# Sodium atom through a field zero: which way does the magnet push it after a Majorana flip?

## Question

A sodium atom of mass 23 amu in a level with $F=1$ flies along $x$ at a constant speed of 500 m/s. It starts in a field $B_0=$ 0.01 mT along $+z$, in the state $m=+1$. Inside a window 0.01 mm long the field passes through zero and comes out as $B_0$ along $-z$. The field strength in the window does not exceed $B_0$.

From there on the field on the path stays parallel to $-z$ and leads into a magnet, where

$$\mathbf B=(0,\,-Gy,\,-B_1+Gz),\qquad G>0,$$

with $B_1=$ 10 mT and $G=$ 10 T/m. The magnet is 0.2 m long, and a force-free drift of 0.5 m follows. The atom enters at $y=z=0$, and the magnet's gradient supplies the only force.

I use the linear Zeeman energy $H=g\mu_B\,\mathbf B\cdot\mathbf F/\hbar$ with an assumed $g$ of −0.5. The label $m$ means that the component of $\mathbf F$ **along the field** is $m\hbar$. Where does the atom land?

**My attempt. It is wrong, and I need the faulty line.**

1. The field turns by $\beta=\pi$, and $|d^1_{-1,1}(\pi)|^2=1$. The atom therefore goes from $m=+1$ to $m'=-1$ with certainty.
2. So the spin has flipped in space: $F_z$ went from $+\hbar$ to $-\hbar$.
3. The force in the magnet is $-g\mu_BG\,F_z/\hbar$. With $F_z=-\hbar$ it equals $+g\mu_BG$, which points towards $-z$ because $g<0$.
4. The atom lands at $z=$ −0.583 mm. **(Wrong answer.)**

## Answer

The atom lands at $z=+$0.583 mm. Line 1 is right and line 2 is wrong. The field turned over and the spin stayed where it was, so the label changed sign while $F_z$ did not.

### The symptom

Take the state in which your attempt ends and read off its label. The spin component along $+z$ is $-\hbar$, and the field points along $-z$. The component along the field is therefore $+\hbar$, which means $m'=+1$. Line 1 had found $m'=-1$. The attempt contradicts its own first line.

A conservation law gives the same verdict. Suppose that the field stays on the $z$ axis while it passes through zero. Then

$$H(t)=\frac{g\mu_B}{\hbar}\,B_z(t)\,F_z ,$$

and this commutes with $F_z$ at every instant. The value $F_z=+\hbar$ is conserved, however $B_z(t)$ runs. Line 2 asks for a change of $-2\hbar$ that this Hamiltonian cannot produce.

### The faulty line

It is line 2. The number $m'$ belongs to the operator $F_n=\mathbf n\cdot\mathbf F$, where $\mathbf n$ is the direction of the *new* field. Here $\mathbf n=-\mathbf z$, so

$$F_n=-F_z,\qquad F_n=-\hbar\;\Longrightarrow\;F_z=+\hbar .$$

Line 2 took the eigenvalue of $F_n$ and wrote it down as the value of $F_z$.

The slip is tempting because the same matrix answers two different questions. Leave the field along $z$ and rotate the spin by $\beta$ about $y$: the populations along $z$ become $|d^j_{m'm}(\beta)|^2$. Leave the spin alone and turn the field by $\beta$: the populations along the new field are again $|d^j_{m'm}(\beta)|^2$, as derived below. For $\beta=\pi$ and an initial $m=+1$ the cases compare as follows.

| Process | $F_z$ afterwards | Field afterwards | Label afterwards |
|---|---|---|---|
| Field reversed suddenly | $+\hbar$ | along $-z$ | $-1$ |
| Spin rotated by $\pi$, field left alone | $-\hbar$ | along $+z$ | $-1$ |
| Field turned slowly at constant strength | $-\hbar$ | along $-z$ | $+1$ |

The first two rows have the same label, and at equal field strength they have the same Zeeman energy $g\mu_BB_0m'$. That energy cannot tell them apart, but a gradient fixed in space can, since its force depends on $F_z$.

The third row follows from the adiabatic theorem, for a turn that is slow compared with the Larmor period. The spin then follows the field and keeps its label. Your attempt takes its spin direction from this row and its label from the first.

### The mended derivation

I do it for a general angular momentum $\mathbf J$ with quantum number $j$, and set $j=F=1$ at the end.

**Step 1: the state does not move.** Let the field change during a time $\tau$, and let $U$ be the evolution operator over that time. The Schrödinger equation gives

$$U\psi-\psi=-\frac{i}{\hbar}\int_0^\tau H(t)\,\psi(t)\,dt .$$

The eigenvalues of $H$ have magnitude at most $j|g|\mu_BB_0$ when the field strength does not exceed $B_0$. Hence

$$\lVert U\psi-\psi\rVert\le\varepsilon,\qquad \varepsilon=\frac{j|g|\mu_BB_0\tau}{\hbar}.$$

As $\tau\to0$ at fixed $B_0$, the state after the turn is the state before it, $|j,m\rangle_z$. This is the sudden approximation.

**Step 2: the eigenstates do move.** Let the new field point along $\mathbf n=(\sin\beta,0,\cos\beta)$. With $R=e^{-i\beta J_y/\hbar}$,

$$RJ_zR^\dagger=J_z\cos\beta+J_x\sin\beta=J_n .$$

So $|j,m'\rangle_n=R\,|j,m'\rangle_z$ is the eigenstate of $J_n$ with eigenvalue $m'\hbar$.

**Step 3: project the old state on the new eigenstates.** The amplitude is

$${}_n\langle j,m'|j,m\rangle_z={}_z\langle j,m'|e^{+i\beta J_y/\hbar}|j,m\rangle_z=d^j_{m'm}(-\beta).$$

A rotation by $\pi$ about $z$ turns $J_y$ into $-J_y$ and multiplies the matrix element by $(-1)^{m'-m}$. Therefore $d^j_{m'm}(-\beta)=(-1)^{m'-m}d^j_{m'm}(\beta)$, and

$$P(m\to m')=|d^j_{m'm}(\beta)|^2 .$$

The arrow joins two labels that refer to two different axes: $m$ to $\mathbf z$, and $m'$ to $\mathbf n$.

**Step 4: the binomial case $m=j$.** Represent $|j,j\rangle_z$ as $2j$ spins one-half, all up along $z$. Each of them has an overlap of magnitude $\cos(\beta/2)$ with "up along $\mathbf n$" and $\sin(\beta/2)$ with "down along $\mathbf n$". The state $|j,m'\rangle_n$ is the normalised symmetric sum of the $\binom{2j}{j-m'}$ arrangements with $j-m'$ spins down. All arrangements contribute equally to the amplitude, so its square is

$$P(j\to m')=\binom{2j}{j-m'}\cos^{2(j+m')}\frac{\beta}{2}\;\sin^{2(j-m')}\frac{\beta}{2}.$$

**Step 5: the means along both axes.** In the state $|j,m\rangle_z$ we have $\langle J_x\rangle=0$ and $\langle J_z\rangle=m\hbar$. Right after the turn,

$$\langle J_n\rangle=m\hbar\cos\beta,\qquad \langle J_z\rangle=m\hbar .$$

The first mean refers to the new field and has changed. The second refers to a direction fixed in space and has not.

**Step 6: the reversal.** For $\beta=\pi$ we have $J_n=-J_z$. The old state is then itself an eigenstate of $J_n$, with eigenvalue $-m\hbar$. So $m$ goes to $-m$ with certainty, because $\mathbf n$ has been reversed and $\mathbf J$ has not.

For $F=1$ the populations along the new field are:

| Initial label | $P(m'=+1)$ | $P(m'=0)$ | $P(m'=-1)$ |
|---|---|---|---|
| $m=+1$ | $\cos^4(\beta/2)$ | $\tfrac12\sin^2\beta$ | $\sin^4(\beta/2)$ |
| $m=0$ | $\tfrac12\sin^2\beta$ | $\cos^2\beta$ | $\tfrac12\sin^2\beta$ |
| $m=-1$ | $\sin^4(\beta/2)$ | $\tfrac12\sin^2\beta$ | $\cos^4(\beta/2)$ |

At $\beta=\pi$ the first row reads $0,0,1$, which is your line 1.

### Is your window short enough?

The crossing time is $\tau=w/v$, where $w$ is the length of the window. With $j=1$ this gives $\varepsilon=$ 0.00879. The bound of step 1 turns into a bound on the population:

$$2-2\,\mathrm{Re}\langle\psi|U\psi\rangle=\lVert U\psi-\psi\rVert^2\le\varepsilon^2
\;\Longrightarrow\;
|\langle\psi|U\psi\rangle|^2\ge\Bigl(1-\frac{\varepsilon^2}{2}\Bigr)^2\ge1-\varepsilon^2 .$$

The probability of leaving $F_z=+\hbar$ is thus at most $\varepsilon^2=$ 7.73 × 10⁻⁵. This covers any transverse field in the window, as long as the total strength stays within $B_0$. If the field stays on the $z$ axis, the conservation law above makes the probability zero at any speed.

### The deflection, done again

After the window the field on the path is parallel to $-z$, so $F_z$ is conserved up to the magnet. Inside the magnet the atom moves in the plane $y=0$, where $\mathbf B$ has a $z$ component alone. There $F_z$ is still conserved, and the mean force along $y$ vanishes because $\langle F_y\rangle=0$. Along $z$ the force is

$$f_z=-\frac{\partial}{\partial z}\left[\frac{g\mu_B}{\hbar}(-B_1+Gz)F_z\right]=-g\mu_BG\,\frac{F_z}{\hbar}.$$

With $F_z=+\hbar$ the acceleration is $a=-g\mu_BG/M$, which is positive for $g<0$.

Let the magnet have length $L$ and the drift length $D$. The velocity $a\,dt$ gained at time $t$ after entry acts for the remaining time $(L+D)/v-t$. The position at the detector is therefore

$$z=\int_0^{L/v}a\left(\frac{L+D}{v}-t\right)dt=\frac{aL}{v^2}\left(\frac L2+D\right).$$

For your numbers $a=$ 1210 m/s², and $z=+$0.583 mm. On this path $Gz$ stays below $B_1$. The field in the magnet therefore keeps pointing along $-z$, and the atom carries the label $m'=-1$ throughout.

You can get the same force from the label, provided that you use the field strength with it. On the path $|\mathbf B|=B_1-Gz$, so the energy is $g\mu_Bm'(B_1-Gz)$ and the force is $+g\mu_BGm'$. With $m'=-1$ this is $-g\mu_BG$, as before. The sign of the label and the sign of the gradient of $|\mathbf B|$ have both changed, and the product has not.

### The size of the error

| Quantity | Wrong attempt | Mended |
|---|---|---|
| $F_z$ after the window | $-\hbar$ | $+\hbar$ |
| Position at the detector | −0.583 mm | 0.583 mm |

The two landing points lie 1.17 mm apart. The error is twice the deflection itself, with the atom on the wrong side of the undeflected beam. These lengths belong to the model with the assumed $g$.

The energy goes wrong as well if it is computed from the attempt's spin direction. A spin along $-z$ in a field along $-z$ has the energy it had at the start, so the change would be zero. The mended state goes from $g\mu_BB_0$ to $-g\mu_BB_0$. The change is $-2g\mu_BB_0=$ 5.79 × 10⁻¹⁰ eV, and it comes from the time-dependent field that the moving atom meets.

For an atom with $m=0$ the slip costs nothing in a reversal: the label stays $0$, and there is no deflection in either account.

### The same slip in a partial turn

Suppose that the field turns suddenly by $\beta<\pi$, and that someone reads the populations $P(m\to m')$ as populations along the *old* axis. The mean of $J_z$ would then be $m\hbar\cos\beta$. By step 5 it is $m\hbar$ right after the turn, so the error has magnitude $|m|\hbar(1-\cos\beta)$. For $m=1$ this gives:

| $\beta$ | Slip: $\langle F_z\rangle/\hbar$ | Right after the turn: $\langle F_z\rangle/\hbar$ | Error |
|---|---|---|---|
| $\pi/3$ | $1/2$ | $1$ | $1/2$ |
| $\pi/2$ | $0$ | $1$ | $1$ |
| $\pi$ | $-1$ | $1$ | $2$ |

In a partial turn the spin does move in space afterwards, by precession about the new field. Write $\mathbf z=\mathbf n\cos\beta+\mathbf e\sin\beta$ with $\mathbf e$ a unit vector perpendicular to $\mathbf n$. The component of $\langle\mathbf J\rangle$ along $\mathbf n$ is constant, and the part along $\mathbf e$ rotates at the Larmor frequency $\omega=|g|\mu_BB/\hbar$ of the new field $B$. Projecting back on $\mathbf z$ gives

$$\langle J_z\rangle(t)=m\hbar\left(\cos^2\beta+\sin^2\beta\,\cos\omega t\right).$$

At $t=0$ this is $m\hbar$, in agreement with step 5. For $\beta=\pi$ the oscillating term vanishes and $\langle J_z\rangle$ stays at $m\hbar$: after a sudden reversal the spin does not turn over later either.

How far does the mean spin component along $+z$ fall after a sudden turn of the field? The plot shows $\langle F_z\rangle/\hbar$ for $F=1$ and an initial $m=+1$, with the new field held constant after the turn. All three curves start at $1$; the one for $\beta=\pi/3$ dips to $-1/2$ and the one for $\beta=\pi/2$ to $-1$ in every Larmor period, while the one for the full reversal stays flat.

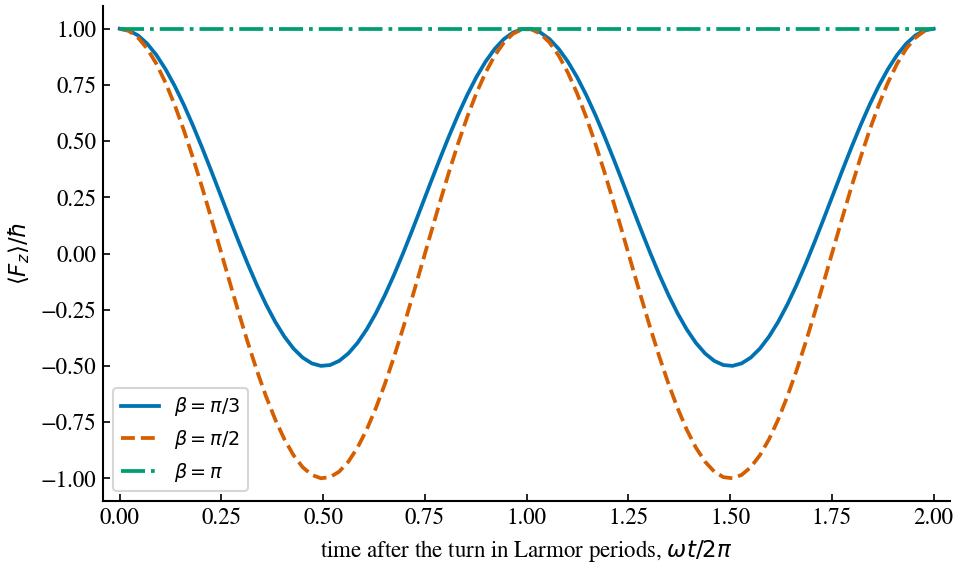

To keep the two descriptions apart, write the axis next to every label. Your line 1 then reads "$m_z=+1$ becomes $m_{-z}=-1$", and both sides of that sentence describe the same spin direction.